\section*{The Dirac--Coulomb virial theorem: limits and scaling}

\paragraph{What is assumed.}
One electron of mass $m$ moves in the field of a fixed point charge $Ze$, with the potential energy set to zero at infinity:
\begin{equation}
H=c\,\boldsymbol{\alpha}\cdot\mathbf{p}+\beta mc^2+V(r),\qquad V=-\frac{g\hbar c}{r},\qquad g=Z\alpha .
\label{eq:H}
\end{equation}
The plain $\alpha$ is the fine-structure constant, and the coupling $g$ is treated as a continuous parameter with $0<g<1$. We take $\beta=\mathrm{diag}(1,1,-1,-1)$ and call the upper two components large and the lower two small. Brackets denote expectation values in a normalised bound state of energy $E=\varepsilon mc^2$, rest energy included. The binding energy, the velocity term and the two weights are
\begin{equation}
B=mc^2-E,\qquad T=\langle c\,\boldsymbol{\alpha}\cdot\mathbf{p}\rangle,\qquad w_\pm=\tfrac12\langle 1\pm\beta\rangle .
\end{equation}
Thus $w_++w_-=1$ and $w_+-w_-=\langle\beta\rangle$.

\paragraph{Dimensions leave one parameter.}
Measure lengths in $\lambda_C=\hbar/mc$, with $x=r/\lambda_C$, and energies in $mc^2$. Write the upper and lower spinors as $\lambda_C^{-3/2}(G/x)\Omega_{\kappa}$ and $\lambda_C^{-3/2}(iF/x)\Omega_{-\kappa}$, with spherical spinors obeying $\boldsymbol{\sigma}\cdot\hat{\mathbf{r}}\,\Omega_\kappa=-\Omega_{-\kappa}$. Here $\kappa=-(l+1)$ for $j=l+\frac12$ and $\kappa=l$ for $j=l-\frac12$, and we put $k=|\kappa|$. The Dirac equation becomes
\begin{equation}
\begin{aligned}
G'&=-\frac{\kappa}{x}\,G+\Bigl(1+\varepsilon+\frac{g}{x}\Bigr)F,\\
F'&=\frac{\kappa}{x}\,F+\Bigl(1-\varepsilon-\frac{g}{x}\Bigr)G,
\end{aligned}
\label{eq:radial}
\end{equation}
with $w_+=\int_0^\infty G^2dx$ and $w_-=\int_0^\infty F^2dx$. Near the origin the solutions behave as $x^{\pm s}$, where $s=\sqrt{k^2-g^2}$, and we define bound states with the upper sign. At large $x$ they decay as a power times $\exp(-x\sqrt{1-\varepsilon^2})$.

The mass has dropped out of \eqref{eq:radial}. At fixed $g$, energies scale as $m$, lengths as $1/m$, and the weights do not change, so the mass has no crossover. The limit $c\to\infty$ at fixed charge and mass is the limit $g\to0$. Three lengths can be distinguished: the radius $g\lambda_C$ at which $|V|=mc^2$, the length $\lambda_C$ itself, and the Bohr length $\lambda_C/g$. They are separated by factors $1/g$ and merge as $g\to1$.

\paragraph{What scaling gives.}
The stretched state $\psi_b(\mathbf{r})=b^{3/2}\psi(b\mathbf{r})$ keeps its norm and its weights, while its momenta are multiplied by $b$:
\begin{equation}
\langle H\rangle_b=bT+mc^2\langle\beta\rangle+\langle V(r/b)\rangle .
\end{equation}
An eigenstate makes this stationary at $b=1$, provided that partial integration leaves no surface term. Hence
\begin{equation}
T=\Bigl\langle r\frac{dV}{dr}\Bigr\rangle=-\langle V\rangle ,
\label{eq:virial}
\end{equation}
where the second equality uses $V\propto1/r$. The first and last terms of \eqref{eq:H} therefore cancel on average, and
\begin{equation}
E=mc^2\langle\beta\rangle,\qquad w_+=\frac{1+\varepsilon}{2},\qquad w_-=\frac{1-\varepsilon}{2}=\frac{B}{2mc^2}.
\label{eq:weights}
\end{equation}
The small-component weight is the binding energy in units of the gap $2mc^2$. Dimensional analysis gives the same result: the Hellmann--Feynman theorem states $\partial E/\partial m=c^2\langle\beta\rangle$ at fixed $g$, and $E\propto m$ turns the left side into $E/m$.

Because $V(r/b)=bV(r)$, the cancellation holds at every $b$, and $\langle H\rangle_b=E$. Stretching both components of an eigenstate together thus gives a flat energy curve, with no minimum to select a size.

\paragraph{The singular origin leaves no surface term.}
Form the combination
\begin{equation}
\begin{aligned}
Q&=x(FG'-GF')\\
&=-2\kappa GF+[(1+\varepsilon)x+g]F^2-[(1-\varepsilon)x-g]G^2 .
\end{aligned}
\end{equation}
On differentiating the second line and using \eqref{eq:radial}, the terms that come from $G'$ and $F'$ cancel, which leaves
\begin{equation}
Q'=(1+\varepsilon)F^2-(1-\varepsilon)G^2 .
\end{equation}
Now $Q$ vanishes at infinity, and at the origin it vanishes at least as fast as $x^{2s}$. Integration gives $(1+\varepsilon)w_-=(1-\varepsilon)w_+$, which is \eqref{eq:weights}. The integral for $\langle V\rangle$ converges at the origin as $\int x^{2s-1}dx$, so \eqref{eq:virial} follows as well. Both steps hold for $s>0$, which the premise $g<1$ secures for every bound state.

\paragraph{One ratio controls the weight.}
The levels of \eqref{eq:H} are given by Sommerfeld's formula,
\begin{equation}
\varepsilon=\frac{\nu}{N},\qquad \nu=n_r+s,\qquad N=\sqrt{\nu^2+g^2},
\label{eq:levels}
\end{equation}
where $n_r=n-k=0,1,2,\dots$, $n$ is the principal quantum number, and $\kappa<0$ when $n_r=0$. Levels with the same $n$ and $k$, such as $2s_{1/2}$ and $2p_{1/2}$, have equal energies and hence equal weights. With $q=g/\nu$,
\begin{equation}
w_-=\frac12\Bigl(1-\frac{1}{\sqrt{1+q^2}}\Bigr)=
\begin{cases}
\dfrac{q^2}{4}-\dfrac{3q^4}{16}+O(q^6), & q\ll1,\\[2ex]
\dfrac12-\dfrac{1}{2q}+O(q^{-3}), & q\gg1 .
\end{cases}
\label{eq:q}
\end{equation}
The weight rises monotonically with $q$ and stays below $\frac12$. We place the crossover at $q=1$, the limit of convergence of both series, where $w_-$ equals 0.146.

Every level other than $1s$ has $\nu>1$: either $n_r\ge1$, or else $k\ge2$ and $s>\sqrt3$. These levels keep $q<1$ over the whole range of $g$. The ground state has $\nu=s$ and crosses over at $g=1/\sqrt2$.

\paragraph{The two terms that cancel.}
Equation \eqref{eq:virial} does not give the size of $T$. The Hellmann--Feynman theorem for the coupling does, since $\langle V\rangle=g\,\partial E/\partial g$. With $d\nu/dg=-g/s$, differentiation of \eqref{eq:levels} yields
\begin{equation}
T=-\langle V\rangle=g\frac{\partial B}{\partial g}=mc^2\,\frac{g^2}{N^3}\Bigl(\nu+\frac{g^2}{s}\Bigr).
\label{eq:T}
\end{equation}
Define the kinetic energy as the free Hamiltonian minus the rest energy. Its mean is
\begin{equation}
K=T+mc^2\langle\beta-1\rangle=T-2mc^2w_-=T-B .
\label{eq:K}
\end{equation}
The small component thus removes one binding energy from $T$, however low its weight.

\paragraph{Weak coupling, and the missing factor of two.}
For $g\ll1$ we have $\nu=n-g^2/2k+O(g^4)$, so $q^2=(g^2/n^2)[1+g^2/nk+O(g^4)]$. Insertion in \eqref{eq:q} gives
\begin{equation}
w_-=\frac{g^2}{4n^2}\bigl[1+Cg^2+O(g^4)\bigr],\qquad C=\frac{1}{nk}-\frac{3}{4n^2}.
\label{eq:weak}
\end{equation}
The coefficient $C$ is positive because $k\le n$. It is $\frac14$ for $1s$, $\frac5{16}$ for $2s_{1/2}$ and $2p_{1/2}$, and $\frac1{16}$ for $2p_{3/2}$. Applying $g\,\partial/\partial g$ to $B=2mc^2w_-$ we find
\begin{equation}
\frac{T}{B}=2\bigl[1+Cg^2+O(g^4)\bigr],\qquad \frac{K}{B}=1+2Cg^2+O(g^4).
\end{equation}
As $g\to0$, therefore, $T$ tends to twice the kinetic energy, and \eqref{eq:virial} becomes the nonrelativistic theorem $K=-\frac12\langle V\rangle$. The factor of two comes from the term $2mc^2w_-$ in \eqref{eq:K}, which stays finite as $c\to\infty$ because $w_-\propto1/c^2$.

\paragraph{The ground state in closed form.}
For $\kappa=-1$ and $n_r=0$, equations \eqref{eq:radial} are solved by
\begin{equation}
G\propto x^se^{-gx},\qquad F=-\frac{g}{1+s}\,G,\qquad \varepsilon=s=\sqrt{1-g^2}.
\label{eq:ground}
\end{equation}
Then $F^2/G^2=(1-s)/(1+s)$ at every radius, in agreement with \eqref{eq:weights}. The weight and the energies are
\begin{equation}
w_-=\frac{1-s}{2}=\frac{g^2}{4}+\frac{g^4}{16}+O(g^6),\qquad \frac{T}{B}=1+\frac1s,\qquad \frac{K}{B}=\frac1s .
\label{eq:1s}
\end{equation}
Since $w_+w_-=g^2/4$, the estimate $g^2/4$ falls short of $w_-$ by a fraction equal to $w_-$ itself.

To locate the end of the quadratic regime, ask where the ratio $w_-/(g^2/4)=2/(1+s)$ reaches $1+\delta$, for a chosen tolerance $0<\delta<1$. This requires $s=(1-\delta)/(1+\delta)$, or
\begin{equation}
g_\delta=\frac{2\sqrt{\delta}}{1+\delta}.
\label{eq:tolerance}
\end{equation}
A tolerance of 0.01 is reached at a coupling of 0.198, where $g_\delta/\alpha$ is 27.1. A tolerance of 0.1 is reached at 0.575, where $g_\delta/\alpha$ is 78.8.

\paragraph{Strong coupling: finite weights, divergent terms.}
As $g\to1$, levels with $k\ge2$ keep $s>\sqrt3$, and \eqref{eq:levels} and \eqref{eq:T} remain analytic in $g$. For $k=1$ the small parameter is $s\simeq\sqrt{2(1-g)}$. Using $g^2=1-s^2$ we have $N^2=N_0^2+2n_rs$ with $N_0^2=n_r^2+1$, and $\nu s+g^2=1+n_rs$. Expansion in $s$ gives
\begin{equation}
\begin{aligned}
w_-&=\frac12\Bigl(1-\frac{n_r}{N_0}\Bigr)-\frac{s}{2N_0^3}+O(s^2),\\
\frac{T}{mc^2}&=\frac{1}{N_0^3\,s}\Bigl[1+n_r\Bigl(1-\frac{3}{N_0^2}\Bigr)s+O(s^2)\Bigr].
\end{aligned}
\end{equation}
The weight reaches a finite limit with infinite slope in $g$. In the ground state $w_-\simeq\frac12-\sqrt{(1-g)/2}$, so the two components approach equal weight as $E\to0$. Meanwhile $T$ and $-\langle V\rangle$ diverge together as $(1-g)^{-1/2}$. The factor $1/s$ is that of the integral $\int_0^1x^{2s-1}dx=\frac{1}{2s}$ at the origin.

The divergent term $g^2/s$ in \eqref{eq:T} overtakes $\nu$ when $2s^2+n_rs-1=0$, that is, at
\begin{equation}
s_\times=\frac{\sqrt{n_r^2+8}-n_r}{4}.
\end{equation}
This means $g=1/\sqrt2$ for $n=1$, the same point as $q=1$, and $g=\sqrt3/2$ for $n=2$. For large $n_r$ we have $s_\times\simeq1/n_r$, and the regime dominated by this term shrinks to an interval $1-g\lesssim1/(2n_r^2)$.

The plot below shows the exact weight $w_-$ against $g$ for the levels with $n=1$ and $n=2$, together with the weak-coupling estimates $g^2/4n^2$. The $k=1$ weights rise above these estimates and reach finite limits with infinite slope as $g\to1$, while the $2p_{3/2}$ weight stays smooth and close to its estimate. Only the ground state crosses the value 0.146 that marks $q=1$, at $g=1/\sqrt2$; the $2s_{1/2}$ and $2p_{1/2}$ levels reach it only in the limit $g\to1$.

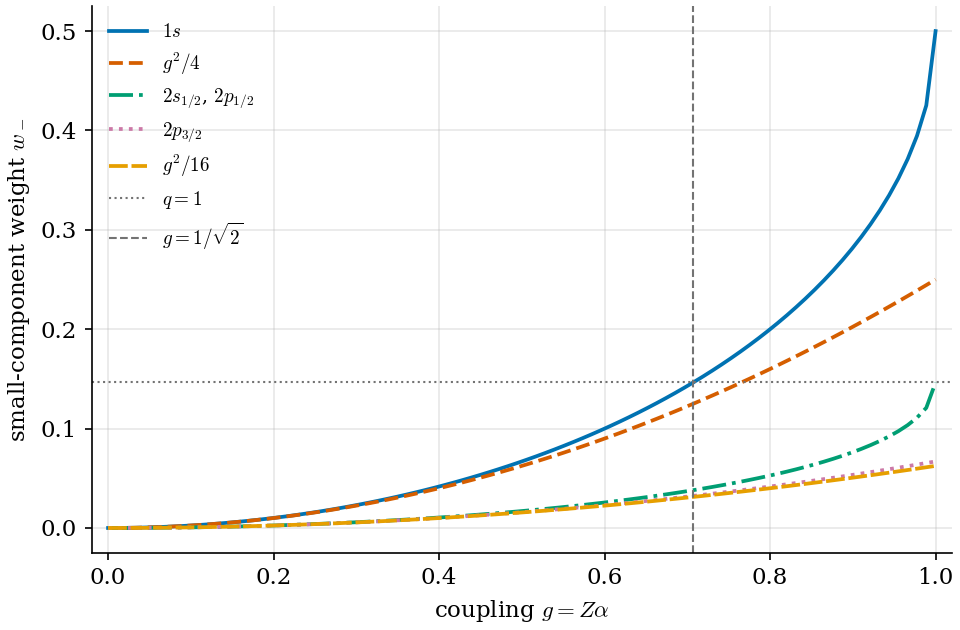

\paragraph{Large quantum numbers.}
Write $\nu=n-\Delta_k$, with the defect
\begin{equation}
\Delta_k=k-s=\frac{g^2}{2k}+\frac{g^4}{8k^3}+O(g^6/k^5).
\end{equation}
At fixed $g$ and $k$, large $n$ makes $q$ small, and \eqref{eq:q} gives
\begin{equation}
w_-=\frac{g^2}{4n^2}\Bigl[1+\frac{2\Delta_k}{n}+O(n^{-2})\Bigr].
\end{equation}
The leading term is that of \eqref{eq:weak}, now obtained without assuming weak coupling. Its first correction is small for $n\gg\Delta_k$ and decreases with increasing $k$. At the largest angular momentum, $k=n$, we have $N=n$ and $\varepsilon=\sqrt{1-g^2/n^2}$. The weights of these levels are those of the ground state with $g$ replaced by $g/n$.

\paragraph{Small in weight need not mean small at each radius.}
The leading terms of \eqref{eq:radial} at the two ends of the radial axis give
\begin{equation}
\frac FG\to\frac{s+\kappa}{g}\quad(x\to0),\qquad \frac FG\to-\sqrt{\frac{1-\varepsilon}{1+\varepsilon}}\quad(x\to\infty).
\end{equation}
In the tail of every bound state, the local ratio $F^2/G^2$ therefore tends to the integrated ratio $w_-/w_+$. At the origin, for $\kappa>0$, the ratio exceeds one, and the small component is the larger of the two.

For $2p_{1/2}$ at weak coupling, $\varepsilon$ and $s$ differ from 1 at order $g^2$. Through first order in $g$ at fixed $x$, and up to a common factor, \eqref{eq:radial} is solved by
\begin{equation}
F=x-\tfrac23gx^2,\qquad G=\tfrac23x^2+g\bigl(\tfrac12x-\tfrac13x^3\bigr).
\end{equation}
Setting $F=G$ gives the crossover radius
\begin{equation}
r_\times=\lambda_C\Bigl[\frac32-\frac98\,g+O(g^2)\Bigr].
\label{eq:rcross}
\end{equation}
Its ratio to the Bohr length is of order $g$, so the region where $F$ dominates is a vanishing part of the orbit as $g\to0$.

\paragraph{Numbers for hydrogen.}
Take $Z=1$ and the electron mass in \eqref{eq:H}. Then $g$ is 0.0072974, $mc^2$ is 511.00 keV, $\lambda_C$ is 0.386 pm and the Bohr length is 52.9 pm. For $1s$, equation \eqref{eq:1s} gives a small-component weight of 1.331302 × 10⁻⁵, against 1.331284 × 10⁻⁵ for $\alpha^2/4$. The relative excess is 1.33 × 10⁻⁵, which agrees at leading order with the term $g^2/4$ in the bracket of \eqref{eq:weak}.

The binding energy is 13.60587 eV, the velocity term $T=-\langle V\rangle$ is 27.21211 eV, and the kinetic energy is 13.60624 eV. A component of weight about $\alpha^2/4$ thus accounts, through \eqref{eq:K}, for the removal of about half of $T$. In $2s_{1/2}$ and $2p_{1/2}$ the weight is 3.33 × 10⁻⁶, about a quarter of the ground-state value. In $2p_{1/2}$ the radius \eqref{eq:rcross} is 0.576 pm.

\paragraph{Numbers along the one-electron sequence.}
The same point-charge model gives the following $1s$ values from \eqref{eq:1s}.

\begin{center}
\begin{tabular}{lccccc}
\hline
System & $Z$ & $g$ & $w_-$ & $w_-/(g^2/4)$ & $T/B$\\
\hline
H & 1 & 0.00730 & 1.33 × 10⁻⁵ & 1.00001 & 2.00003\\
Si$^{13+}$ & 14 & 0.102 & 0.00262 & 1.00262 & 2.00526\\
Cu$^{28+}$ & 29 & 0.212 & 0.0113 & 1.01145 & 2.02317\\
W$^{73+}$ & 74 & 0.540 & 0.0792 & 1.08598 & 2.18812\\
Bi$^{82+}$ & 83 & 0.606 & 0.102 & 1.11377 & 2.25674\\
\hline
\end{tabular}
\end{center}

Hydrogen and silicon lie below the first of the two couplings found from \eqref{eq:tolerance}, copper and tungsten lie between them, and bismuth lies beyond the second. All five have $g<1/\sqrt2$, so their ground states are on the small-$q$ side of the crossover in \eqref{eq:q}.